## Nucleation barrier and melting shift of a confined film

A phase-change film of thickness $d$ lies between two identical, flat, inert walls. A crystalline nucleus that reaches from one wall to the other exchanges amorphous–wall contact for crystal–wall contact. The problems below derive how this exchange changes the nucleation barrier and the melting temperature.

**Conventions and premises.**

- The disordered phase is called amorphous below and above melting, and is treated as one phase: the liquid and its undercooled continuation.
- $g$ is the free energy per volume of the amorphous phase minus that of the crystal. Positive $g$ favours the crystal.
- $\sigma>0$ is the energy per area of the crystal–amorphous interface, taken as isotropic.
- $\gamma_{cw}$ and $\gamma_{aw}$ are the energies per area of the crystal–wall and amorphous–wall interfaces, and
$$\Delta=\gamma_{cw}-\gamma_{aw}.$$
Positive $\Delta$ means that the wall favours the amorphous phase.
- $|\Delta|<\sigma$, so that the crystal–amorphous interface can meet a wall at a definite contact angle.
- The interfaces are sharp, both phases have the same density and composition, elastic energy is left out, and $\sigma$ and $\Delta$ do not depend on temperature or thickness.

### Problem 1. The driving force

Let $T_m$ be the bulk melting temperature and $H_v>0$ the heat of melting per volume at $T_m$. The entropy difference per volume between the two phases is taken as independent of temperature. Find $g(T)$.

**Solution.** Let $s$ be the entropy per volume of the amorphous phase minus that of the crystal. At fixed pressure the free energy difference obeys

$$\frac{dg}{dT}=-s .$$

The two bulk phases coexist at $T_m$, so $g(T_m)=0$. There the heat of melting is $H_v=T_m s$, which gives $s=H_v/T_m$. Integration from $T$ to $T_m$ yields

$$g(T)=\int_T^{T_m}\frac{H_v}{T_m}\,dT'=H_v\left(1-\frac{T}{T_m}\right).$$

The drive is linear in temperature, positive below $T_m$ and negative above it.

### Problem 2. The barrier of a spanning cylinder

A crystalline cylinder of radius $r$ spans the film, with its axis normal to the walls. Find its energy of formation, its critical radius $r^*$ and its barrier $W^*$. What does $W^*$ say about nuclei of other shapes?

**Solution.** Three terms change when the cylinder replaces amorphous material.

1. Its volume $\pi r^2 d$ lowers the energy by $\pi r^2 d\,g$.
2. Its side creates a crystal–amorphous interface of energy $2\pi r d\,\sigma$.
3. Its two ends replace amorphous–wall by crystal–wall contact, at a cost of $2\pi r^2\Delta$.

The sum is

$$W(r)=2\pi r d\,\sigma-\pi r^2\,(d g-2\Delta).$$

The combination $dg-2\Delta$ is the energy gained per area of film converted. If it is zero or negative, $W$ rises with $r$ without end and there is no critical radius. If it is positive, the condition $dW/dr=0$ reads

$$2\pi d\,\sigma-2\pi r\,(dg-2\Delta)=0,$$

and therefore

$$r^*=\frac{d\,\sigma}{dg-2\Delta}.$$

The second derivative, $-2\pi(dg-2\Delta)$, is negative, so this point is a maximum. Inserting $r^*$ gives

$$W^*=\frac{2\pi d^2\sigma^2}{dg-2\Delta}-\frac{\pi d^2\sigma^2}{dg-2\Delta}
=\boxed{\frac{\pi d^2\sigma^2}{dg-2\Delta}} .$$

Equivalently $W^*=\pi r^* d\,\sigma$, which is half the energy of the critical cylinder's side.

The cylinders with $r$ growing from zero form a continuous path. It starts at $W=0$ without a nucleus and ends at negative $W$ for large $r$. Its highest point is $W^*$. The lowest pass over all nucleus shapes therefore lies no higher than $W^*$: the cylinder gives an upper bound on the barrier of the model with unrestricted shapes.

### Problem 3. The melting shift

Find the temperature $T_m(d)$ at which a laterally extended crystalline film and an amorphous film have equal energy. Then express $W^*$ through the distance from this temperature.

**Solution.** Conversion of the whole film from amorphous to crystalline changes the energy per film area by $-(dg-2\Delta)$. The side interface contributes nothing per area in the limit of large lateral size. Coexistence therefore requires

$$d\,g\big(T_m(d)\big)=2\Delta .$$

With the linear drive of Problem 1,

$$d H_v\left(1-\frac{T_m(d)}{T_m}\right)=2\Delta,$$

so that

$$\boxed{T_m(d)=T_m\left(1-\frac{2\Delta}{dH_v}\right)} .$$

Positive $\Delta$ lowers the melting temperature, and negative $\Delta$ raises it. The size of the shift is proportional to $1/d$. The interface energy $\sigma$ is absent, because coexistence compares two completed films.

Subtracting the coexistence condition from $dg(T)$ gives

$$dg-2\Delta=dH_v\,\frac{T_m(d)-T}{T_m}.$$

The barrier takes the form

$$W^*=\frac{\pi d\,\sigma^2\,T_m}{H_v\,[T_m(d)-T]} .$$

At fixed thickness, $W^*$ and $r^*$ both diverge as $T$ approaches $T_m(d)$ from below. The barrier diverges at the film's own melting temperature, with the first power of the undercooling in the denominator.

### Problem 4. A curved crystal edge

The cylinder has a straight side, whereas a free interface meets the walls at a contact angle. Determine whether this changes $T_m(d)$, and find the edge energy of a relaxed front at coexistence.

**Solution.** Consider a front that is straight along the film plane. Let $z$ run across the film from $-d/2$ to $d/2$, and let the crystal occupy $x<X(z)$. Per length of front, and up to a constant, the energy is

$$E[X]=\int_{-d/2}^{d/2}\left[\sigma\sqrt{1+X'^2}-gX\right]dz+\Delta\left[X(\tfrac d2)+X(-\tfrac d2)\right].$$

A shift of the whole profile by $a$ changes $E$ by $-(dg-2\Delta)a$, whatever the profile. The front gains energy by advancing if $dg>2\Delta$ and by retreating if $dg<2\Delta$. The coexistence temperature is thus independent of the edge shape.

At coexistence $g=2\Delta/d$. Stationarity of $E$ inside the film requires

$$\sigma\frac{d}{dz}\frac{X'}{\sqrt{1+X'^2}}=-g,$$

and stationarity at the two ends requires

$$\frac{\sigma X'}{\sqrt{1+X'^2}}=\mp\Delta\quad\text{at } z=\pm\frac d2 .$$

Both conditions are met by

$$\frac{X'}{\sqrt{1+X'^2}}=-\frac{2\Delta z}{\sigma d}.$$

For $\Delta>0$ this is a circular arc, $X=\sqrt{\rho^2-z^2}$ plus a constant, with $\rho=\sigma d/(2\Delta)$. The constant drops out of $E$ at coexistence. The crystal bulges forward at mid-film and holds back at the walls. The square root in $E$ is a convex function of $X'$ and the other terms are linear in $X$, so the arc minimises $E$.

Define $\psi=\arcsin(\Delta/\sigma)$, which gives $d=2\rho\sin\psi$. The three parts of $E$ are then

- interface: $2\sigma\rho\psi$;
- volume: $-g\rho^2(\psi+\sin\psi\cos\psi)=-\sigma\rho(\psi+\sin\psi\cos\psi)$, since $g=\sigma/\rho$;
- walls: $2\Delta\rho\cos\psi=2\sigma\rho\sin\psi\cos\psi$.

Their sum is the relaxed edge energy per length,

$$\lambda=\sigma\rho\,(\psi+\sin\psi\cos\psi)=\frac{\sigma d}{2}\left(\frac{\psi}{\sin\psi}+\cos\psi\right).$$

A straight profile has $E=\sigma d$ at coexistence. It is a trial profile in the same minimisation and violates the end conditions for $\Delta\neq0$, so $\lambda<\sigma d$.

For a nucleus much wider than $d$, the edge energy per length is taken as that of the straight front. Replacing $\sigma d$ by $\lambda$ in Problem 2 gives

$$W^*\to\frac{\pi\lambda^2}{dg-2\Delta}\qquad\text{as } T\to T_m(d)^- .$$

The critical radius diverges in this limit, which satisfies the width condition. Edge relaxation reduces the prefactor of the diverging barrier and leaves the position of the divergence unchanged.

### Problem 5. When do compact nuclei no longer fit?

A nucleus may also be a sphere inside the film or a spherical cap on one wall. Find the condition under which neither critical shape fits into the film.

**Solution.** Let $\theta$ be the contact angle measured through the crystal. Young's law for the wall reads

$$\gamma_{aw}=\gamma_{cw}+\sigma\cos\theta,$$

hence $\cos\theta=-\Delta/\sigma$. Write $k=\cos\theta$. A cap cut from a sphere of radius $q$ has

- volume $\tfrac{\pi}{3}q^3(2+k)(1-k)^2$;
- curved area $2\pi q^2(1-k)$;
- base area $\pi q^2(1-k^2)$, with wall cost $\Delta=-\sigma k$ per area.

The surface terms combine to

$$\sigma\pi q^2(1-k)\,[2-k(1+k)]=\sigma\pi q^2(1-k)^2(2+k),$$

because $2-k-k^2=(1-k)(2+k)$. The energy of the cap is

$$W_{\rm cap}(q)=\pi(2+k)(1-k)^2\left(\sigma q^2-\frac{g q^3}{3}\right).$$

For $g>0$ its maximum lies at $q^*=2\sigma/g$, with

$$W^*_{\rm cap}=\frac{4\pi\sigma^3}{3g^2}(2+k)(1-k)^2 .$$

Setting $k=-1$ recovers the free sphere, with barrier $16\pi\sigma^3/(3g^2)$ and diameter $4\sigma/g$. The height of the critical cap is

$$h^*=q^*(1-k)=\frac{2(\sigma+\Delta)}{g}.$$

Since $\Delta<\sigma$, the cap is lower than the sphere. If the cap does not fit, the sphere does not fit either. For $g\le0$ neither shape has a critical size at all. Together with the condition for a critical cylinder, this gives the window

$$2\Delta<dg<2(\sigma+\Delta).$$

Inside it, the cylinder is the one of the three shapes with a critical size that fits. With the linear drive the window becomes

$$T_{\rm cap}<T<T_m(d),\qquad T_{\rm cap}=T_m\left[1-\frac{2(\sigma+\Delta)}{dH_v}\right].$$

Its width, $2\sigma T_m/(dH_v)$, does not contain $\Delta$ and grows as the film is thinned.

### Problem 6. Does a thinner film have a higher barrier?

At fixed temperature with $g>0$, find how the cylinder's barrier depends on thickness.

**Solution.** With $u=1/d$, the barrier of Problem 2 reads

$$W^*=\frac{\pi\sigma^2}{g u-2\Delta u^2}.$$

Take $\Delta>0$ first. The denominator is a downward parabola in $u$ with zeros at $u=0$ and $u=g/(2\Delta)$. Its maximum, halfway between them, gives the lowest barrier:

$$d_{\min}=\frac{4\Delta}{g},\qquad W^*_{\min}=\frac{8\pi\Delta\sigma^2}{g^2}.$$

Thinning a film with $d>d_{\min}$ lowers the barrier until $d_{\min}$ is reached, because the side of the nucleus becomes shorter. Thinning it further raises the barrier, because the wall cost takes up a growing share of the volume gain. At $d=2\Delta/g$, half of $d_{\min}$, the barrier diverges: the chosen temperature has become the film's melting temperature.

The parabola is symmetric, so two different thicknesses $d$ and $d'$ have the same barrier if

$$\frac1d+\frac1{d'}=\frac{g}{2\Delta}.$$

The minimum lies in the window of Problem 5, since $d_{\min}g=4\Delta$ and $2\Delta<4\Delta<2(\sigma+\Delta)$ for $0<\Delta<\sigma$.

For $\Delta\le0$ the denominator increases with $u$ throughout. The barrier then falls steadily as the film is thinned.

### Problem 7. A 2 nm GeTe film between ZnS–SiO₂ layers

Apply the results to a model of a GeTe film of thickness 2 nm between two ZnS–SiO₂ layers. The material parameters are assumed: $T_m=$ 1000 K, $H_v=$ 10⁹ J/m³, $\sigma=$ 0.1 J/m² and $\Delta=$ 0.04 J/m². The numbers that follow belong to this model and are not measured properties of GeTe. Find the melting temperature, the window of the spanning nucleus, and the barriers at 880, 900 and 920 K.

**Solution.**

*Melting temperature.* The relative shift $2\Delta/(dH_v)$ is 0.0400, which gives $T_m(d)=$ 960 K, a reduction by 40 K. If the wall favoured the crystal by the same amount, $\Delta$ would change sign and the film would melt at 1040 K.

*Window.* The critical cap ceases to fit above $T_{\rm cap}=$ 860 K. All three chosen temperatures lie between $T_{\rm cap}$ and $T_m(d)$, so the spanning cylinder applies to each.

*Barriers.* The formulas of Problem 2 give:

| $T$ (K) | $dg-2\Delta$ (J/m²) | $r^*$ (nm) | $W^*$ (eV) | $W^*/k_BT$ |
|---|---|---|---|---|
| 880 | 0.160 | 1.25 | 4.90 | 64.6 |
| 900 | 0.120 | 1.67 | 6.54 | 84.3 |
| 920 | 0.0800 | 2.50 | 9.80 | 124 |

The barrier rises towards $T_m(d)$ in inverse proportion to the remaining undercooling $T_m(d)-T$.

*Comparison with compact nuclei.* At 880 K a critical cap would be 2.33 nm high and a critical sphere 3.33 nm across, both larger than the film thickness. In a film thick enough to hold them, their barriers would be 5.69 eV and 7.26 eV. The spanning nucleus has a lower barrier than either. In this model, confinement lowers the melting temperature and, at 880 K, also lowers the nucleation barrier.

*Effect of thickness.* At 880 K the barrier is lowest for $d_{\min}=$ 1.33 nm, where it equals 4.36 eV. The film is thicker than this, so slight thinning lowers its barrier. At a thickness of 1 nm the barrier returns to its value for the 2 nm film, although the melting temperature has dropped to 920 K. Equal barriers at one temperature therefore do not imply equal melting temperatures.

The cylinder's barrier $W^*$ is plotted against the film thickness $d$ for three values of $\Delta$, with $T=$ 880 K, $T_m=$ 1000 K, $H_v=$ 10⁹ J/m³ and $\sigma=$ 0.1 J/m² held fixed. For $\Delta=$ 0.04 J/m² it passes through a minimum at $d_{\min}=$ 1.33 nm and climbs steeply in thinner films. For zero and negative $\Delta$ it falls steadily as the film is thinned.

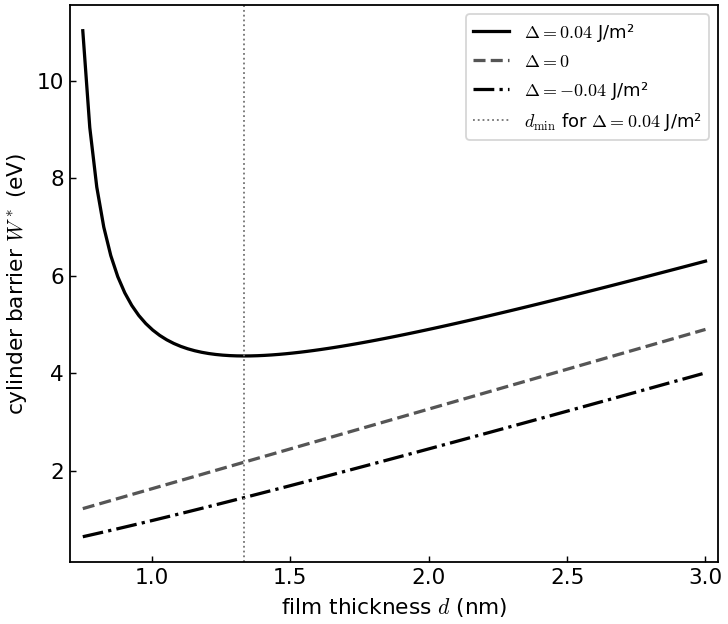

*Edge shape.* For the assumed ratio $\Delta/\sigma=$ 0.400, Problem 4 gives $\lambda/(\sigma d)=$ 0.973. In the limit $T\to T_m(d)$ the relaxed edge multiplies the cylinder's barrier by the square of this ratio, 0.946. The melting temperature of 960 K remains as it is.